# KIPZ, one electron and the Pederson condition: comments in the margin

**Conventions.** Hartree atomic units are used. Orbital $\varphi_i$ is normalised, has a fixed spin and occupation $0\le f_i\le1$. Its unit density is $n_i=|\varphi_i|^2$, its actual density is $\rho_i=f_in_i$, and $\rho=\sum_i\rho_i$. Densities carry their spin label, and $v_{\rm Hxc}[\rho]$ is the derivative of $E_{\rm Hxc}[\rho]$ in the spin channel of the orbital it acts on. The base functional is

$$E_0=\sum_i f_i\langle\varphi_i|t|\varphi_i\rangle+E_{\rm Hxc}[\rho],\qquad t=-\tfrac12\nabla^2+v_{\rm ext},$$

with $E_{\rm Hxc}$ differentiable and $E_{\rm Hxc}[0]=0$. The corrected energy is $E=E_0+\alpha\sum_i\Pi_i$, with one common number $\alpha$.

## 1. Where the correction comes from

> "Replace the curved dependence on $f_i$ by a straight line."

Hold the orbitals and the other occupations fixed. Write $R_i=\rho-\rho_i$ for the density of the others, and let the occupation of orbital $i$ be a variable $s$. The chain rule gives

$$\frac{dE_0}{ds}=\langle\varphi_i|h_0(s)|\varphi_i\rangle,\qquad h_0(s)=t+v_{\rm Hxc}[R_i+sn_i].$$

The correction removes the integral of this slope from 0 to $f_i$ and puts $f_i\eta_i$ in its place, with $\eta_i$ independent of $f_i$:

$$\Pi_i=-\int_0^{f_i}\langle\varphi_i|h_0(s)|\varphi_i\rangle\,ds+f_i\eta_i .$$

The choice of $\eta_i$ distinguishes the functionals. KI takes the mean slope of the base functional, $\eta_i=\int_0^1\langle\varphi_i|h_0(s)|\varphi_i\rangle ds$. The $t$ terms then cancel, and the remaining integrals are differences of $E_{\rm Hxc}$:

$$\Pi_i^{\rm KI}=E_{\rm Hxc}[R_i]-E_{\rm Hxc}[R_i+f_in_i]+f_i\big(E_{\rm Hxc}[R_i+n_i]-E_{\rm Hxc}[R_i]\big).$$

> "KIPZ uses the Perdew–Zunger Hamiltonian in the slope."

The Perdew–Zunger (PZ) energy subtracts $E_{\rm Hxc}[sn_i]$ for orbital $i$. Its Hamiltonian is therefore $h_0(s)-v_{\rm Hxc}[sn_i]$, and $\eta_i$ acquires the extra term

$$-\int_0^1\!ds\int v_{\rm Hxc}[sn_i]\,n_i\,d^3r=-\int_0^1\frac{d}{ds}E_{\rm Hxc}[sn_i]\,ds=-E_{\rm Hxc}[n_i].$$

The last step uses $E_{\rm Hxc}[0]=0$. Hence

$$\boxed{\Pi_i^{\rm KIPZ}=\Pi_i^{\rm KI}-f_iE_{\rm Hxc}[n_i]}$$

The subtracted energy is that of the full unit density $n_i$, multiplied by $f_i$. It is not $E_{\rm Hxc}[f_in_i]$. The two agree at $f_i=0$ and $f_i=1$.

## 2. What is linear, and under which premise

> "The functional is linear in $f_i$."

The added term $-f_iE_{\rm Hxc}[n_i]$ is linear, but $\Pi_i$ as a whole contains $-E_{\rm Hxc}[R_i+f_in_i]$. This term cancels against the base energy when $\alpha=1$:

$$E_0+\Pi_i=\text{const}+f_i\Big(\langle\varphi_i|t|\varphi_i\rangle+E_{\rm Hxc}[R_i+n_i]-E_{\rm Hxc}[R_i]-E_{\rm Hxc}[n_i]\Big).$$

The constant does not contain $f_i$. The other corrections $\Pi_k$ still have to be examined, since their backgrounds $R_k$ contain $\rho_i$. Substituting $f_k=0$ or $f_k=1$ into the KI formula gives $\Pi_k^{\rm KI}=0$ for every background. The remaining piece $-f_kE_{\rm Hxc}[n_k]$ does not involve $f_i$. So at $\alpha=1$, with frozen orbitals and all other occupations integer, the total energy is linear in $f_i$.

> "At integer filling KIPZ is scaled PZ."

The same substitution, applied to every orbital, removes all KI terms:

$$E=E_0-\alpha\sum_i^{\rm occ}E_{\rm Hxc}[n_i].$$

This is the base energy with the PZ correction multiplied by $\alpha$.

## 3. One electron

> "KIPZ is exact for one electron."

Let one orbital have occupation $f$ and all others be empty, so $R=0$. The terms in $fE_{\rm Hxc}[n]$ cancel and leave $\Pi=-E_{\rm Hxc}[fn]$. Therefore

$$E=f\langle\varphi|t|\varphi\rangle+(1-\alpha)E_{\rm Hxc}[fn].$$

At $\alpha=1$ the second term vanishes for every normalised $\varphi$, whatever approximation $E_{\rm Hxc}$ contains. Minimising over $\varphi$ then gives $f\varepsilon_0$, where $\varepsilon_0$ is the lowest eigenvalue of $t$. For $f=1$ this is the one-electron ground-state energy in the given external potential. For $0<f<1$ it is the weighted mean of the energies with no electron and with one electron.

The cancellation occurs before the minimisation. The minimising orbital is therefore the one-electron eigenfunction too, and not an orbital distorted by self-repulsion.

## 4. The potential of each orbital

> "Differentiate $\Pi_i$ to obtain $v_i$."

The functional contains both $f_i$ and $n_i$, so a derivative with respect to $\rho_i$ needs a rule for each. Put

$$f_i=\int\rho_i\,d^3r,\qquad n_i=\rho_i/f_i,\qquad v_i=\alpha\,\frac{\delta}{\delta\rho_i}\sum_k\Pi_k .$$

Now let all occupied orbitals have $f=1$. The terms with $k\ne i$ contribute nothing: $\Pi_k^{\rm KI}$ vanishes for every background when $f_k=1$, and $E_{\rm Hxc}[n_k]$ does not depend on $\rho_i$. For $k=i$, a change $\delta\rho_i$ causes

$$\delta f_i=\int\delta\rho_i\,d^3r,\qquad \delta n_i=\delta\rho_i-n_i\,\delta f_i .$$

Insert these into $\Pi_i$. The contributions $\mp\int v_{\rm Hxc}[\rho]\,\delta\rho_i$ cancel, and what remains is

$$v_i(\mathbf r)=\alpha\big(-v_{\rm Hxc}[n_i](\mathbf r)+C_i\big),$$

$$C_i=E_{\rm Hxc}[\rho]-E_{\rm Hxc}[\rho-n_i]-E_{\rm Hxc}[n_i]-\int v_{\rm Hxc}[\rho]\,n_i\,d^3r+\int v_{\rm Hxc}[n_i]\,n_i\,d^3r .$$

The constant $C_i$ marks a difference from scaled PZ. The two energies coincide at integer filling, but their derivatives with respect to occupation differ by $\alpha C_i$. For one electron $\rho=n_i$, so $C_i=0$. At $\alpha=1$ the orbital Hamiltonian is then $t$ itself, and the level is $\varepsilon_0$.

## 5. The Pederson condition

> "Stationarity under unitary mixing demands $\langle\varphi_i|v_i-v_j|\varphi_j\rangle=0$."

Mix the occupied orbitals of one spin channel, all with $f=1$. To first order a unitary transformation reads

$$\delta\varphi_i=\sum_j\varphi_jA_{ji},\qquad A_{ij}^*=-A_{ji}.$$

The density $\rho$ and the sum $\sum_i\langle\varphi_i|t|\varphi_i\rangle$ do not change, so $E_0$ does not change. The orbital densities do:

$$\delta n_i=\sum_j\big(A_{ji}\varphi_i^*\varphi_j+A_{ji}^*\varphi_j^*\varphi_i\big).$$

Multiply by $v_i$, integrate and sum over $i$. The constants $C_i$ drop out because $\int\delta n_i\,d^3r=0$. In the second term use $A_{ji}^*=-A_{ij}$ and exchange the names $i$ and $j$:

$$\delta E=\sum_{ij}A_{ji}P_{ij},\qquad P_{ij}=\langle\varphi_i|v_i-v_j|\varphi_j\rangle .$$

The elements of $A$ are not all independent, so $P=0$ needs an argument. The potentials are real, hence $P_{ji}^*=-P_{ij}$, and $P$ is anti-Hermitian like $A$. The choice $A=P$ is therefore allowed, and it gives

$$\delta E=\sum_{ij}P_{ji}P_{ij}=-\sum_{ij}|P_{ij}|^2 .$$

This vanishes if and only if every $P_{ij}$ vanishes. Conversely, $P=0$ makes $\delta E=0$ for every $A$. For $\alpha\neq0$ the condition becomes

$$\boxed{\langle\varphi_i|\,v_{\rm Hxc}[n_i]-v_{\rm Hxc}[n_j]\,|\varphi_j\rangle=0\quad(i\ne j)}$$

since the constants multiply $\langle\varphi_i|\varphi_j\rangle=0$.

## 6. The multiplier matrix and the levels

> "The levels are the eigenvalues of the Lagrange multiplier matrix."

Make the energy stationary under the constraints $\langle\varphi_i|\varphi_j\rangle=\delta_{ij}$. Variation of $\varphi_i^*$ gives

$$h_i\varphi_i=\sum_j\varphi_j\lambda_{ji},\qquad h_i=t+v_{\rm Hxc}[\rho]+v_i,\qquad \lambda_{ji}=\langle\varphi_j|h_i|\varphi_i\rangle .$$

Each column of $\lambda$ comes from a different Hamiltonian, so hermiticity is not automatic. Since $h_j$ is Hermitian,

$$\lambda_{ji}-\lambda_{ij}^*=\langle\varphi_j|h_i-h_j|\varphi_i\rangle=\langle\varphi_j|v_i-v_j|\varphi_i\rangle .$$

The right side is zero exactly when the Pederson condition holds. Then $\lambda=U\varepsilon U^\dagger$ with real $\varepsilon_m$ and unitary $U$. Define $\psi_m=\sum_i\varphi_iU_{im}$ and $H=\sum_ih_i|\varphi_i\rangle\langle\varphi_i|$. The orbital equations give

$$H\psi_m=\sum_ih_i\varphi_iU_{im}=\sum_{ij}\varphi_j\lambda_{ji}U_{im}=\varepsilon_m\psi_m .$$

The orbitals $\varphi_i$ that make the energy stationary and the canonical orbitals $\psi_m$ that carry the levels are thus related by $U$.

The diagonal elements have their own meaning. Changing $f_i$ at fixed $n_i$ gives $\delta\rho_i=n_i\,\delta f_i$, so $\lambda_{ii}=\partial E/\partial f_i$. At $\alpha=1$ the linearity of section 2 turns this into the frozen-orbital energy difference between $f_i=1$ and $f_i=0$. It equals a level when the off-diagonal elements in row $i$ vanish.

## 7. A lithium nucleus with one and two electrons

**Model.** Take a fixed point nucleus of charge $Z=$ 3, nonrelativistic electrons and $\alpha=1$. As base functional take the Hartree energy alone, $E_{\rm Hxc}[n]=\tfrac12(n|n)$, where $(\cdot|\cdot)$ is the Coulomb integral of two densities. Because this functional is quadratic, $E_{\rm Hxc}[\rho]-E_{\rm Hxc}[\rho-n_i]=(\rho|n_i)-\tfrac12(n_i|n_i)$, and $C_i=0$ follows.

With $r$ in units of $1/Z$, the hydrogenic 1s and 2s radial functions are

$$a=2e^{-r},\qquad b=\tfrac1{\sqrt2}\big(1-\tfrac r2\big)e^{-r/2}.$$

Their products generate the potentials

$$V_{aa}=\tfrac1r-e^{-2r}\big(1+\tfrac1r\big),\qquad V_{ab}=\tfrac{2\sqrt2}{27}(2+3r)e^{-3r/2},$$

$$V_{bb}=\tfrac1r-e^{-r}\big(\tfrac1r+\tfrac34+\tfrac r4+\tfrac{r^2}8\big).$$

Each satisfies Poisson's equation $(rV_{pq})''=-r\,pq$. Moreover $rV_{pq}$ vanishes at the origin and tends to the enclosed charge, 1 or 0, at large $r$. The integrals $(pq|uv)=\int_0^\infty V_{pq}\,uv\,r^2dr$ have to be multiplied by $Z$, and one-electron energies by $Z^2$:

| integral | value |
|---|---|
| $(aa\vert aa)$ | 0.62500 |
| $(aa\vert bb)$ | 0.20988 |
| $(bb\vert bb)$ | 0.15039 |
| $(ab\vert ab)$ | 0.021948 |
| $(aa\vert ab)$ | 0.089355 |
| $(ab\vert bb)$ | 0.0085817 |

**One electron, Li$^{2+}$.** On the 1s orbital the base functional gives $-Z^2/2+Z(aa|aa)/2=$ −3.5625 hartree. KIPZ removes the self-repulsion and gives $-Z^2/2=$ −4.5000 hartree, the eigenvalue of $t$.

**Two electrons of like spin, Li$^+$.** Hold the span of 1s and 2s fixed and rotate within it:

$$\varphi_1=a\cos\theta+b\sin\theta,\qquad \varphi_2=-a\sin\theta+b\cos\theta .$$

At $\theta=0$ the matrix is not Hermitian: $\lambda_{12}=Z(aa|ab)=$ 0.2681 hartree, but $\lambda_{21}=Z(ab|bb)=$ 0.02574 hartree.

To find the stationary angle, set $d=aa-bb$ and $w=2ab$. Then

$$n_1-n_2=d\cos2\theta+w\sin2\theta,\qquad \varphi_1\varphi_2=\tfrac12(-d\sin2\theta+w\cos2\theta).$$

With $D=(d|d)$, $W=(w|w)$ and $M=(d|w)$, the Pederson condition $(n_1-n_2|\varphi_1\varphi_2)=0$ becomes

$$M\cos4\theta-\tfrac12(D-W)\sin4\theta=0,\qquad \tan4\theta=\frac{2M}{D-W}.$$

The solution in the first quadrant of $4\theta$ is $\theta_*=$ 12.59 degrees. The energy varies as $-\tfrac Z4K\cos(4\theta-4\theta_*)$ with $K=\sqrt{(D-W)^2/4+M^2}$, so $\theta_*$ is a minimum. The angle $\theta_*+\pi/4$ also satisfies the Pederson condition, but it is a maximum. Relative to $\theta=0$ the energy falls by

$$\tfrac Z4\big[K-\tfrac12(D-W)\big],$$

which is 0.05694 hartree, or 1.55 eV.

At $\theta_*$ each orbital feels the potential of the other, $h_1=t+v_{\rm H}[n_2]$ and $h_2=t+v_{\rm H}[n_1]$. The matrix elements are

- $\lambda_{11}=$ −3.767 hartree,
- $\lambda_{22}=$ −0.7125 hartree,
- $\lambda_{12}=\lambda_{21}=$ 0.6993 hartree.

The matrix is now Hermitian, and its eigenvalues

$$\varepsilon_\pm=\tfrac12(\lambda_{11}+\lambda_{22})\pm\sqrt{\tfrac14(\lambda_{11}-\lambda_{22})^2+\lambda_{12}^2}$$

are the two KIPZ levels of this fixed-span model: $\varepsilon_-=$ −3.920 hartree and $\varepsilon_+=$ −0.5601 hartree.

The Pederson condition makes the multiplier matrix Hermitian, and the plot follows this step by showing $\lambda_{12}$ and $\lambda_{21}$ as the two orbitals are rotated within the fixed span of 1s and 2s, at $Z=$ 3 and $\alpha=1$. The two elements differ in general and meet only at the marked angles, the energy minimum $\theta_*$ and the maximum $\theta_*+\pi/4$. Hermiticity therefore identifies a stationary point, but does not tell a minimum from a maximum.

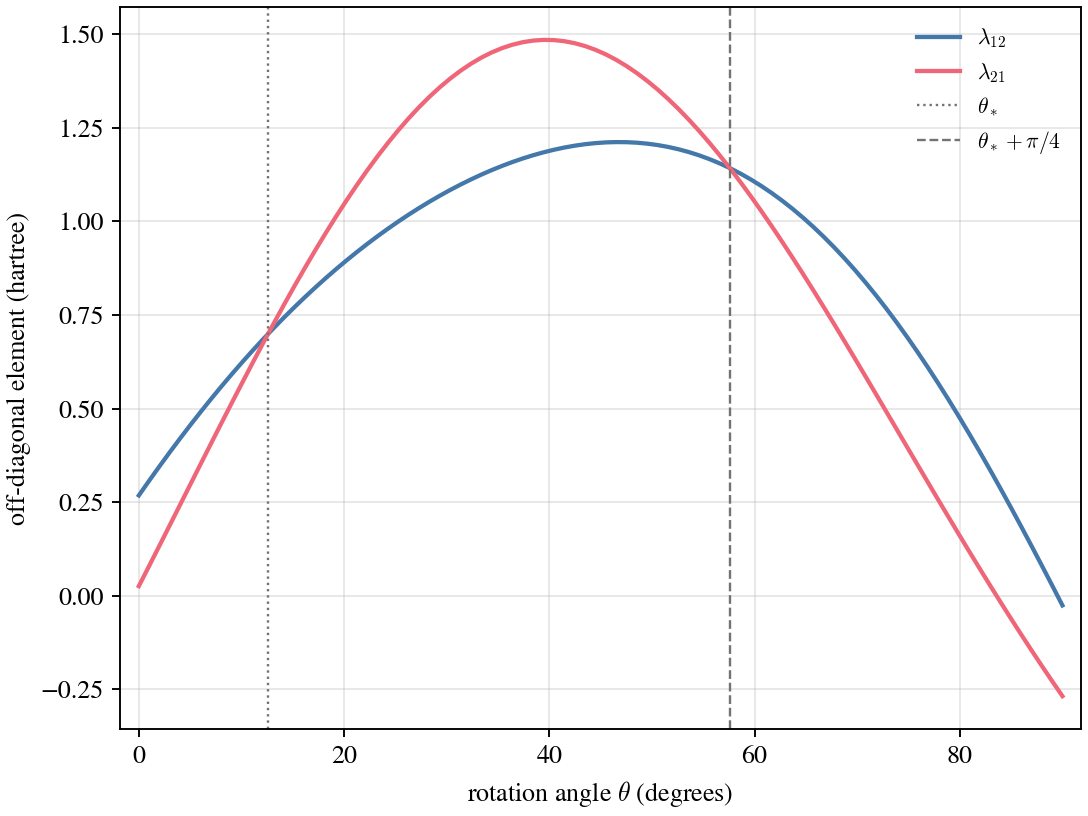

